\section*{Kramers--Kronig relations and the polarisation resistance sum rule for a blocking gate capacitor}

\section{The two-element model}

A blocking capacitor passes no direct current. Its impedance therefore diverges at zero frequency, while its admittance stays finite at every frequency. The model used here is one capacitance \(C\) in series with one resistance \(R\). It represents a gate capacitor: an ideal insulating oxide between two conducting electrodes, reached through a contact and lead resistance. Both elements are constant, so the current is linear in the voltage.

Signals vary as \(e^{+j\omega t}\) with \(j^2=-1\), and \(s=j\omega\) on the frequency axis. The current counts as positive when it enters the terminal at positive voltage. The admittance \(Y\) is current over voltage, and the impedance is \(Z=1/Y\). For the series pair,
\begin{equation}
Y(s)=\frac{sC}{1+s\tau},\qquad Z(s)=R+\frac{1}{sC},\qquad \tau=RC .
\label{model}
\end{equation}
The end values of the admittance are \(Y(0)=0\) and \(Y(\infty)=1/R\).

The parallel-plate formula \(C=\varepsilon_r\varepsilon_0 a^2/d\) fixes the capacitance of a square gate of side \(a\) and oxide thickness \(d\). The parameters are assumed: \(d=\) 5 nm, \(\varepsilon_r=\) 4, \(a=\) 0.1 mm and \(R=\) 200 \(\Omega\). They give \(C=\) 70.8 pF, \(\tau=\) 14.2 ns and a corner frequency \(1/(2\pi\tau)=\) 11.2 MHz. All numbers below belong to this model.

\section{The general statement}

Let \(H(s)\) stand for either \(Y\) or \(Z\). The premises are these.
\begin{itemize}
\item The device is linear, time-invariant, causal and stable, expressed by \(H(s)\) being analytic for \(\mathrm{Re}\,s>0\).
\item \(H\) extends to the frequency axis, including \(\omega=0\), as a finite and continuously differentiable function.
\item \(H\) tends uniformly to a real constant \(H(\infty)\) as \(|s|\to\infty\) with \(\mathrm{Re}\,s\ge 0\).
\item Real voltages produce real currents, so \(H(-\omega)=H(\omega)^*\).
\end{itemize}

Because \(\omega=-js\), the half plane \(\mathrm{Re}\,s>0\) is the lower half of the complex frequency plane. Integrate \([H(x)-H(\infty)]/(x-\omega)\) along the real \(x\) axis from left to right, pass below the pole at \(x=\omega\) on a small semicircle, and return on a large arc in the lower half plane. The contour encloses no singularity, so the total vanishes by Cauchy's theorem. The large arc contributes nothing in the limit, since \(H-H(\infty)\) tends to zero there. The small semicircle contributes \(j\pi[H(\omega)-H(\infty)]\). Hence
\begin{equation}
H(\omega)-H(\infty)=\frac{j}{\pi}\,P\!\int_{-\infty}^{\infty}\frac{H(x)-H(\infty)}{x-\omega}\,dx ,
\label{cauchy}
\end{equation}
where \(P\) denotes the principal value.

The real part of \(H\) is even in frequency and the imaginary part is odd. Folding negative frequencies onto positive ones gives the Kramers--Kronig relations
\begin{align}
\mathrm{Re}\,H(\omega)&=H(\infty)-\frac{2}{\pi}P\!\int_0^\infty\frac{x\,\mathrm{Im}\,H(x)}{x^2-\omega^2}\,dx ,
\label{kk1}\\
\mathrm{Im}\,H(\omega)&=\frac{2\omega}{\pi}P\!\int_0^\infty\frac{\mathrm{Re}\,H(x)}{x^2-\omega^2}\,dx .
\label{kk2}
\end{align}
The constant \(H(\infty)\) has dropped out of the second integral because, for \(\omega>0\),
\begin{equation}
P\!\int_0^\infty\frac{dx}{x^2-\omega^2}=0 .
\label{zero}
\end{equation}
To see this, use the antiderivative \((2\omega)^{-1}\ln|(x-\omega)/(x+\omega)|\). It vanishes at both outer limits, and its values at \(\omega-\epsilon\) and \(\omega+\epsilon\) cancel as \(\epsilon\to0\).

At \(\omega=0\), equation (\ref{kk1}) becomes a sum rule. With \(d\ln x=dx/x\),
\begin{equation}
H(0)-H(\infty)=\frac{2}{\pi}\int_0^\infty[-\mathrm{Im}\,H(x)]\,d\ln x .
\label{sum}
\end{equation}
For \(H=Z\), the left side is the polarisation resistance. For \(H=Y\), it is convenient to reverse both signs:
\begin{equation}
Y(\infty)-Y(0)=\frac{2}{\pi}\int_0^\infty \mathrm{Im}\,Y(x)\,d\ln x .
\label{ysum}
\end{equation}

\section{Closed-form solution of the model}

The admittance in equation (\ref{model}) has its one pole at \(s=-1/\tau\), in the left half plane. It is finite at both ends of the frequency axis, so it meets the premises. Its parts are
\begin{equation}
\mathrm{Re}\,Y=\frac{1}{R}\,\frac{\omega^2\tau^2}{1+\omega^2\tau^2},\qquad
\mathrm{Im}\,Y=\frac{1}{R}\,\frac{\omega\tau}{1+\omega^2\tau^2}.
\label{parts}
\end{equation}

Insert the imaginary part into equation (\ref{kk1}). The integrand is \(C\) times
\begin{equation}
\frac{x^2}{(1+\tau^2x^2)(x^2-\omega^2)}
=\frac{1}{1+\omega^2\tau^2}\left[\frac{1}{1+\tau^2x^2}+\frac{\omega^2}{x^2-\omega^2}\right].
\label{pf}
\end{equation}
The second term integrates to zero by equation (\ref{zero}), and the first gives \(\pi/(2\tau)\). The right side of equation (\ref{kk1}) is therefore
\begin{equation}
\frac1R-\frac{2}{\pi}\,\frac{C}{1+\omega^2\tau^2}\,\frac{\pi}{2\tau}
=\frac1R\left[1-\frac{1}{1+\omega^2\tau^2}\right],
\end{equation}
which is the real part in equation (\ref{parts}). The model thus reproduces the general relation at every frequency.

The sum rule needs one elementary integral:
\begin{equation}
\frac{2}{\pi}\int_0^\infty\frac{C\,dx}{1+\tau^2x^2}=\frac{C}{\tau}=\frac{1}{R}=Y(\infty)-Y(0).
\label{modelsum}
\end{equation}
The capacitance cancels. A thinner oxide moves the peak of \(\mathrm{Im}\,Y\) to lower frequency but leaves its area on the logarithmic axis unchanged. With the assumed resistance, the sum is 0.00500 \(\Omega^{-1}\).

The peaks of \(\mathrm{Im}\,Y\) keep the same height and width on the logarithmic frequency axis and only shift sideways when the oxide thickness changes. The curves are drawn for \(d=\) 1.25, 5 and 20 nm, with \(R=\) 200 \(\Omega\), \(\varepsilon_r=\) 4 and \(a=\) 0.1 mm held fixed.

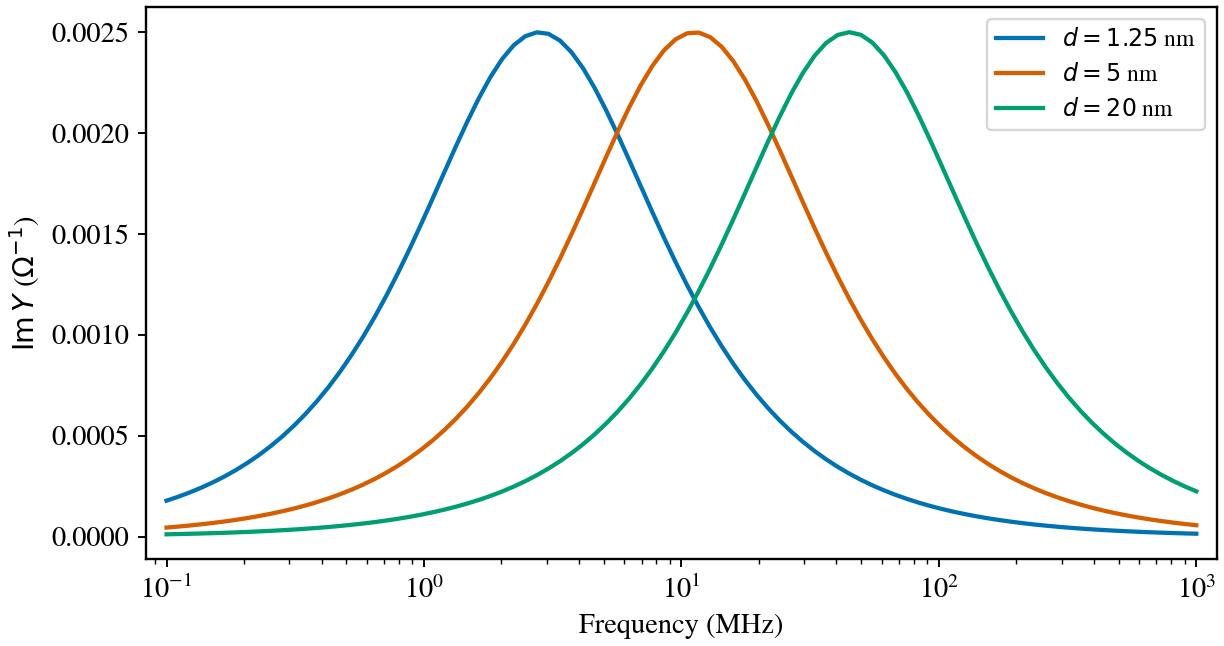

\section{A numerical form without a singularity}

The principal value can be folded about its pole. Put \(x=\omega e^{y}\) above the pole and \(x=\omega e^{-y}\) below it, with \(y>0\). Equations (\ref{kk1}) and (\ref{kk2}) become
\begin{align}
\mathrm{Re}\,H(\omega)&=H(\infty)-\frac{2}{\pi}\int_0^\infty
\frac{e^{y}\,\mathrm{Im}\,H(\omega e^{y})-e^{-y}\,\mathrm{Im}\,H(\omega e^{-y})}{2\sinh y}\,dy ,
\label{fold1}\\
\mathrm{Im}\,H(\omega)&=\frac{2}{\pi}\int_0^\infty
\frac{\mathrm{Re}\,H(\omega e^{y})-\mathrm{Re}\,H(\omega e^{-y})}{2\sinh y}\,dy .
\label{fold2}
\end{align}
Both numerators vanish linearly at \(y=0\), as does \(\sinh y\), so the integrands remain finite. The excluded interval is now symmetric in \(\ln x\) instead of \(x\). Its end points shift by an amount of order \(\epsilon^2\), where the integrand is of order \(1/\epsilon\), so the limit is the same.

The table compares the direct formula with a numerical evaluation of equation (\ref{fold1}). The lowest chosen frequency lies below the corner and the highest lies above it.

\begin{center}
\begin{tabular}{ccc}
\hline
Frequency (MHz) & \(R\,\mathrm{Re}\,Y\), direct & \(R\,\mathrm{Re}\,Y\), from \(\mathrm{Im}\,Y\)\\
\hline
2 & 0.03072 & 0.03072\\
10 & 0.4421 & 0.4421\\
50 & 0.9519 & 0.9519\\
\hline
\end{tabular}
\end{center}

\section{Why the blocking impedance needs the other form}

The impedance of the same device has a pole at \(s=0\). This violates the premise of finiteness on the frequency axis. Its parts are \(\mathrm{Re}\,Z=R\) and \(\mathrm{Im}\,Z=-1/(\omega C)\), and the three formulas respond differently.

\begin{itemize}
\item Equation (\ref{kk1}) still returns \(R\) for \(\omega>0\), because its integral is proportional to equation (\ref{zero}).
\item Equation (\ref{kk2}) returns zero instead of \(-1/(\omega C)\). The constant real part carries no information about \(C\).
\item The sum rule has no finite value. Starting the integral at a lower limit \(\omega_1\) gives
\begin{equation}
\frac{2}{\pi}\int_{\omega_1}^{\infty}\frac{dx}{Cx^2}=\frac{2}{\pi\omega_1C},
\label{diverge}
\end{equation}
which grows without bound as \(\omega_1\to0\).
\end{itemize}
The device is causal, linear and stable under an applied voltage. The failure comes from the choice of response function, and the admittance removes it.

\section{Adding a leak restores the polarisation resistance}

Let a constant leakage resistance \(R_p\) bridge the oxide. The impedance is then a resistor plus one Voigt element:
\begin{equation}
Z(s)=R+\frac{R_p}{1+sR_pC}.
\label{leakz}
\end{equation}
It meets all the premises for finite \(R_p\). Its imaginary part gives
\begin{equation}
\frac{2}{\pi}\int_0^\infty\frac{R_p^2C\,dx}{1+(R_pCx)^2}=R_p=Z(0)-Z(\infty).
\label{leakzsum}
\end{equation}
The polarisation resistance of this device is the leakage resistance.

The admittance of the same device can be written as
\begin{equation}
Y(s)=\frac{1}{R+R_p}+\frac{R_p}{R(R+R_p)}\,\frac{s\tau_p}{1+s\tau_p},
\qquad \tau_p=\frac{RR_pC}{R+R_p}.
\label{leaky}
\end{equation}
The factor in front of the frequency-dependent term is \(Y(\infty)-Y(0)\), as equation (\ref{ysum}) requires. As \(R_p\to\infty\), this factor tends to \(1/R\), while the impedance sum diverges. The blocking capacitor is thus the regular limit of the admittance description.

For assumed leakage resistances the two sums are as follows.

\begin{center}
\begin{tabular}{ccc}
\hline
Impedance sum \(R_p\) (\(\Omega\)) & \(Y(0)\) (\(\Omega^{-1}\)) & Admittance sum (\(\Omega^{-1}\))\\
\hline
1.00 × 10⁴ & 9.80 × 10⁻⁵ & 0.0049020\\
1.00 × 10⁵ & 9.98 × 10⁻⁶ & 0.0049900\\
1.00 × 10⁶ & 1.00 × 10⁻⁶ & 0.0049990\\
\hline
\end{tabular}
\end{center}

\section{Several relaxation times, term by term}

Define the dimensionless response \(k_\tau(\omega)=j\omega\tau/(1+j\omega\tau)\) with \(\tau>0\). It is \(R\) times the model admittance, so the solution above proves equations (\ref{kk1}) and (\ref{sum}) for it. Real constants satisfy the same equations by inspection. Both equations are linear in \(H\), with \(H(\infty)\) included. Every finite sum of constants and functions \(k_\tau\) with real coefficients therefore satisfies them term by term.

A Voigt series belongs to this class, since
\begin{equation}
R_0+\sum_k\frac{R_k}{1+j\omega\tau_k}
=R_0+\sum_kR_k-\sum_kR_k\,k_{\tau_k}(\omega).
\label{voigt}
\end{equation}
Its polarisation resistance is \(\sum_kR_k\). The corresponding blocking network is a parallel set of series branches, with
\begin{equation}
Y(\omega)=\sum_k\frac{1}{R_k}\,k_{\tau_k}(\omega),\qquad \tau_k=R_kC_k,
\label{branches}
\end{equation}
and its admittance sum is \(\sum_k1/R_k\).

As an example, split the gate into two halves of capacitance \(C/2\). One is reached through 200 \(\Omega\) and the other through an assumed 1000 \(\Omega\). The sum is 0.00600 \(\Omega^{-1}\), so the resistance at infinite frequency is 167 \(\Omega\). This is the parallel value of the two contacts.

\section{A second sum that returns the capacitance}

For a blocking network of the form (\ref{branches}), the complex capacitance \(Y(s)/s\) is finite at \(s=0\) and tends to zero at infinity. It meets the premises in its own right. On the frequency axis, its imaginary part is \(-\mathrm{Re}\,Y/\omega\). Equation (\ref{sum}) then gives the total low-frequency capacitance,
\begin{equation}
\sum_kC_k=\frac{2}{\pi}\int_0^\infty\frac{\mathrm{Re}\,Y(x)}{x}\,d\ln x .
\label{capsum}
\end{equation}
For the one-branch model, \(\mathrm{Re}\,Y/\omega=C\omega\tau/(1+\omega^2\tau^2)\), and the integral returns \(C\). The imaginary part of the admittance thus yields the series resistance, and the real part yields the capacitance.

\section{What a finite frequency window captures}

For one branch, the fraction of the sum in equation (\ref{modelsum}) that lies between \(\omega_1\) and \(\omega_2\) is
\begin{equation}
\Phi=\frac{2}{\pi}\left[\arctan(\omega_2\tau)-\arctan(\omega_1\tau)\right].
\label{window}
\end{equation}
A sweep from 10 kHz to 100 MHz captures 0.928 of the sum for the model gate. The part above the sweep is larger than the part below it, so extending the upper limit offers the larger possible gain.

A window from \(1/(b\tau)\) to \(b/\tau\), with \(b>1\), is centred on the corner frequency. There \(\arctan(1/b)=\pi/2-\arctan b\), and solving for \(b\) gives
\begin{equation}
\Phi=\frac{4}{\pi}\arctan b-1,\qquad b=\tan\frac{\pi(1+\Phi)}{4}.
\label{centred}
\end{equation}
One decade on each side captures 0.873. Capturing 0.99 of the sum requires \(b=\) 127, a total span of 4.21 decades.

\section{What the stability premise does}

Replace \(R\) by a negative differential resistance \(-R_n\), with \(R_n>0\). The admittance becomes \(Y(s)=sC/(1-sR_nC)\). Its pole at \(s=1/(R_nC)\) lies in the right half plane, so a perturbation at fixed applied voltage grows exponentially.

The imaginary part is \(\omega C/[1+(\omega R_nC)^2]\), the same as for a positive resistance of equal magnitude. The integral in equation (\ref{ysum}) therefore gives \(+1/R_n\). The end values give \(Y(\infty)-Y(0)=-1/R_n\). The two sides differ in sign because the contour now encloses a pole.

\section{Applying the result to a gate capacitor}

\begin{enumerate}
\item Choose the response function that is finite at both ends of the frequency axis. For the blocking series circuit this is \(Y\). For the leaky circuit both \(Y\) and \(Z\) qualify.
\item Compute one part from the other with equation (\ref{fold1}) or (\ref{fold2}).
\item Multiply the area under \(\mathrm{Im}\,Y\) or \(-\mathrm{Im}\,Z\) on the logarithmic axis by \(2/\pi\), and compare the product with \(Y(\infty)-Y(0)\) or \(Z(0)-Z(\infty)\), respectively. For \(Y\) of the blocking model both are \(1/R\), and for \(Z\) of the leaky model both are \(R_p\).
\item For a one-branch circuit, use equation (\ref{window}) to find the share of the area that lies outside the sweep.
\end{enumerate}